# Linear breakdown law of strongly attaching gases

In a gas that captures free electrons, an avalanche grows once ionization outruns attachment. If the net growth coefficient rises linearly with the reduced field above that balance point, and a streamer forms at a fixed avalanche size, the breakdown voltage of a uniform gap is

$$
V_b = x_0\,p d + \frac{K}{k}.
$$

This page derives the law, its range in $pd$, and the effect of curvature in the growth coefficient.

## Symbols and conventions

| Symbol | Meaning | Dimension |
|---|---|---|
| $d$ | gap between plane parallel electrodes | length |
| $z$ | distance from the cathode, $0\le z\le d$ | length |
| $V$, $E$ | magnitudes of voltage and field | voltage, voltage/length |
| $p$ | gas pressure at the fixed gas temperature $T$ | pressure |
| $x=E/p$ | reduced field | voltage/(length × pressure) |
| $\alpha$ | ionizing collisions per electron and unit drift length | 1/length |
| $\eta$ | attachments per electron and unit drift length | 1/length |
| $x_0$ | reduced field at which $\alpha=\eta$ | as $x$ |
| $k$ | slope of $(\alpha-\eta)/p$ against $x$ | 1/voltage |
| $K$ | logarithm of the critical electron number | none |

All of $d$, $p$, $x_0$, $k$ and $K$ are positive. The coefficients $\alpha$ and $\eta$ are counted as positive numbers, so attachment enters the balance with a minus sign.

## Premises

1. **Uniform field.** Until the streamer criterion is met, the charge of the avalanche does not alter the field. Hence $E=V/d$ everywhere in the gap.
2. **Local coefficients.** At fixed composition and temperature, $(\alpha-\eta)/p$ is a function of $E/p$ alone. Detachment of electrons from negative ions and loss of electrons to side walls are left out.
3. **Linear net growth.** There is an upper reduced field $x_1>x_0$ such that
$$
\frac{\alpha-\eta}{p}=k\left(\frac{E}{p}-x_0\right)\qquad\text{for } x_0\le \frac{E}{p}\le x_1 ,
$$
and $\alpha-\eta\le 0$ for $E/p<x_0$.
4. **Streamer criterion.** A seed electron is available at the cathode. The gap breaks down if the mean number of free electrons in its avalanche reaches $e^{K}$ somewhere in the gap, and not otherwise. The number $K$ does not depend on $p$, $d$ or $V$. Further avalanches started by secondary emission from the cathode are left out.

The breakdown voltage $V_b$ is the smallest voltage that satisfies premise 4.

## Step 1: growth of one avalanche

Let $n(z)$ be the mean number of free electrons when the avalanche has reached position $z$. Over a drift length $dz$, these electrons produce $\alpha n\,dz$ new electrons and lose $\eta n\,dz$ by attachment. Therefore

$$
\frac{dn}{dz}=(\alpha-\eta)\,n,\qquad n(0)=1 .
$$

Because the field is uniform, $\alpha-\eta$ does not depend on $z$. Separating the variables gives

$$
\int_1^{n(z)}\frac{dn'}{n'}=(\alpha-\eta)\int_0^z dz'
\quad\Longrightarrow\quad
\ln n(z)=(\alpha-\eta)z ,
$$

and hence

$$
n(z)=e^{(\alpha-\eta)z}.
$$

The exponent contains the difference $\alpha-\eta$ because each attachment removes one electron from the growing population.

## Step 2: from avalanche size to a threshold

There are two cases.

- If $\alpha-\eta\le0$, then $n(z)\le1$ throughout the gap. Since $K>0$, we have $e^K>1$, and the criterion is not met.
- If $\alpha-\eta>0$, then $n(z)$ increases with $z$ and is largest at the anode, $z=d$. The criterion becomes $e^{(\alpha-\eta)d}\ge e^K$.

The logarithm is an increasing function, so the second case is equivalent to

$$
(\alpha-\eta)d\ge K .
$$

Equality marks the threshold. The gap length appears here because the avalanche has the whole distance $d$ in which to grow.

## Step 3: the breakdown voltage

Multiply the linear law of premise 3 by $pd$:

$$
(\alpha-\eta)d
=k\left(\frac{E}{p}-x_0\right)pd
=k\,(Ed-x_0pd).
$$

With $Ed=V$ from premise 1,

$$
(\alpha-\eta)d=k\,(V-x_0pd).
$$

The right-hand side increases strictly with $V$, because $k>0$. It therefore takes the value $K$ at one voltage in the linear range at most. Setting it equal to $K$ gives

$$
k\,(V_b-x_0pd)=K
\quad\Longrightarrow\quad
\boxed{V_b=x_0\,pd+\frac{K}{k}} .
$$

Lower voltages fail the criterion: between $x_0pd$ and $V_b$ the exponent is smaller than $K$, and below $x_0pd$ the avalanche does not grow. The solution is thus the smallest breakdown voltage, as its definition requires.

The dimensions agree. The product of $x_0$ and $pd$ is a voltage, and $K/k$ is a pure number divided by an inverse voltage.

## Step 4: the range in $pd$

Dividing the result by $pd$ gives the reduced field at breakdown:

$$
x_b=\frac{V_b}{pd}=x_0+\frac{K}{k\,pd}.
$$

It lies above $x_0$ and falls towards $x_0$ as $pd$ grows. Premise 3 requires $x_b\le x_1$, which means

$$
\frac{K}{k\,pd}\le x_1-x_0
\quad\Longrightarrow\quad
pd\ge (pd)_{\min}=\frac{K}{k\,(x_1-x_0)} .
$$

The straight line is derived for these values of $pd$. Since $(pd)_{\min}>0$, the point $pd=0$ lies outside the range. The positive intercept $K/k$ is therefore an extrapolation of the line, not the breakdown voltage of a vanishing gap.

The two terms have separate meanings:

- $x_0pd$ is the voltage that brings ionization and attachment into balance.
- $K/k$ is the additional voltage that lets the avalanche reach its critical size. It is the same for every $pd$ in the range.

In this page, *strongly attaching* means that the first term dominates, or $k x_0pd\gg K$. The breakdown field then lies close to $x_0p$, since

$$
\frac{x_b-x_0}{x_0}=\frac{K}{k x_0pd}.
$$

## Step 5: sensitivity to the voltage and to $K$

Consider a voltage $(1-\delta)V_b$ that still lies at or above $x_0pd$. Its growth exponent is

$$
\ln n(d)=k\left[(1-\delta)V_b-x_0pd\right]
=k\,(V_b-x_0pd)-k\delta V_b
=K-k\delta V_b .
$$

A small relative reduction $\delta$ is multiplied by $kV_b$. For a strongly attaching gas this factor is much larger than $K$, because $kV_b=kx_0pd+K$. A small change of voltage thus removes a large part of the exponent.

The dependence on the streamer constant is weak by the same reasoning. A change $\Delta K$ shifts the voltage by $\Delta K/k$, and the relative shift is

$$
\frac{\Delta V_b}{V_b}=\frac{\Delta K}{k x_0pd+K}.
$$

## Step 6: what curvature does to the line

Now replace the linear law above $x_0$ by one with upward curvature $c>0$:

$$
\frac{\alpha-\eta}{p}=k u+\frac{c}{2}u^2,\qquad u=\frac{E}{p}-x_0\ge0 .
$$

For this step the quadratic form is taken to hold for all $u\ge0$. The other premises remain. The threshold $(\alpha-\eta)d=K$ becomes

$$
\frac{c}{2}u^2+ku-\frac{K}{pd}=0 .
$$

Define $S=\sqrt{k^2+2cK/(pd)}$. The positive root is

$$
u=\frac{S-k}{c}
=\frac{S^2-k^2}{c\,(S+k)}
=\frac{2K}{pd\,(k+S)} .
$$

Since $V_b=(x_0+u)pd$,

$$
V_b=x_0pd+\frac{2K}{k+S}.
$$

As $pd\to\infty$, $S\to k$ and the last term tends to $K/k$. The linear law is therefore the asymptote of the curved one. The distance between them follows from

$$
\frac{K}{k}-\frac{2K}{k+S}
=\frac{K(S-k)}{k(k+S)}
=\frac{2cK^2}{k\,(k+S)^2\,pd}.
$$

This is positive, so upward curvature places the breakdown voltage below the straight line. Because $S>k$, the denominator exceeds $4k^3pd$, and

$$
0<\left(x_0pd+\frac{K}{k}\right)-V_b<\frac{cK^2}{2k^3\,pd}.
$$

The difference vanishes at least as fast as $1/(pd)$. The slope of the asymptote is fixed by where net growth starts, and its intercept, for a given $K$, by how steeply growth starts there.

## Numerical illustration: sulfur hexafluoride at 1 bar in a 5 mm gap

The gas is represented by a model that obeys premises 1 to 4. Its parameters are assumed, so the resulting voltages belong to the model:

- balance field $x_0$ = 90 kV/(cm bar), assumed;
- slope $k$ = 30 kV⁻¹, assumed;
- streamer constant $K$ = 18, assumed;
- upper end of the linear range $x_1$ = 120 kV/(cm bar), assumed.

The pressure–gap product is $pd$ = 0.500 bar cm. The two terms of the law are

- $x_0pd$ = 45 kV,
- $K/k$ = 0.600 kV.

Their sum is the breakdown voltage of the model:

$V_b$ = **45.6 kV**.

The corresponding field is 91.2 kV/cm. The reduced field $x_b$ = 91.2 kV/(cm bar) lies below $x_1$, so the linear law applies. Equivalently, $pd$ exceeds its lower limit $(pd)_{\min}$ = 0.0200 bar cm.

The reduced field at breakdown $x_b$ is plotted against $pd$, with $x_0$ = 90 kV/(cm bar), $k$ = 30 kV⁻¹ and $K$ = 18 held fixed. It falls from $x_1$ at $(pd)_{\min}$ towards the balance field $x_0$, and at the $pd$ of this gap it is already close to $x_0$.

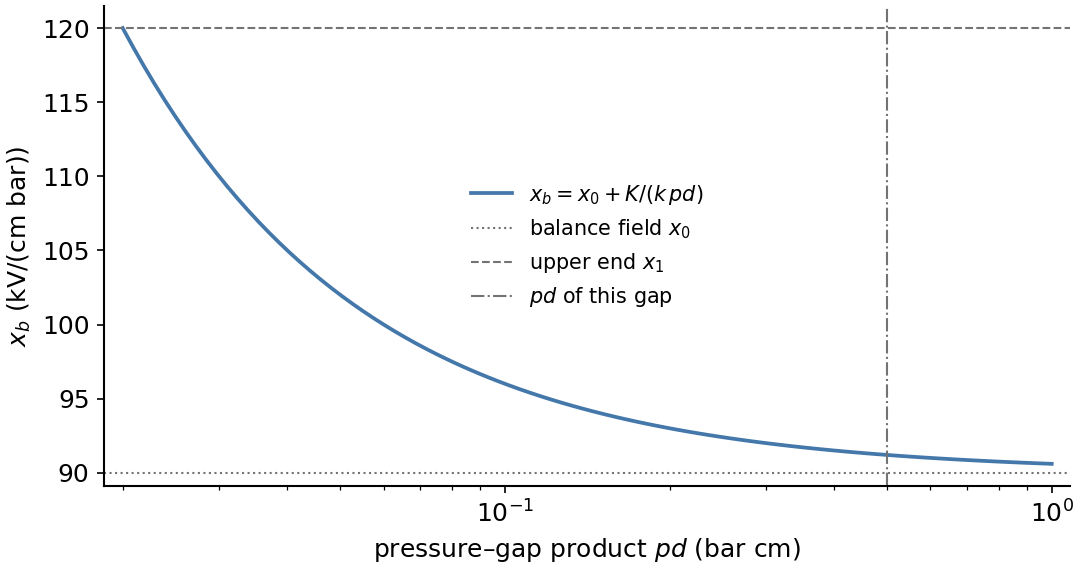

At threshold the net growth coefficient is $K/d$ = 36 cm⁻¹, and one seed electron produces a mean avalanche of 6.57 × 10⁷ electrons at the anode. If the voltage is lowered by 1 %, to 45.14 kV, it still exceeds $x_0pd$. The growth exponent then falls from 18 to 4.32, and the mean avalanche at the anode contains 75.2 electrons.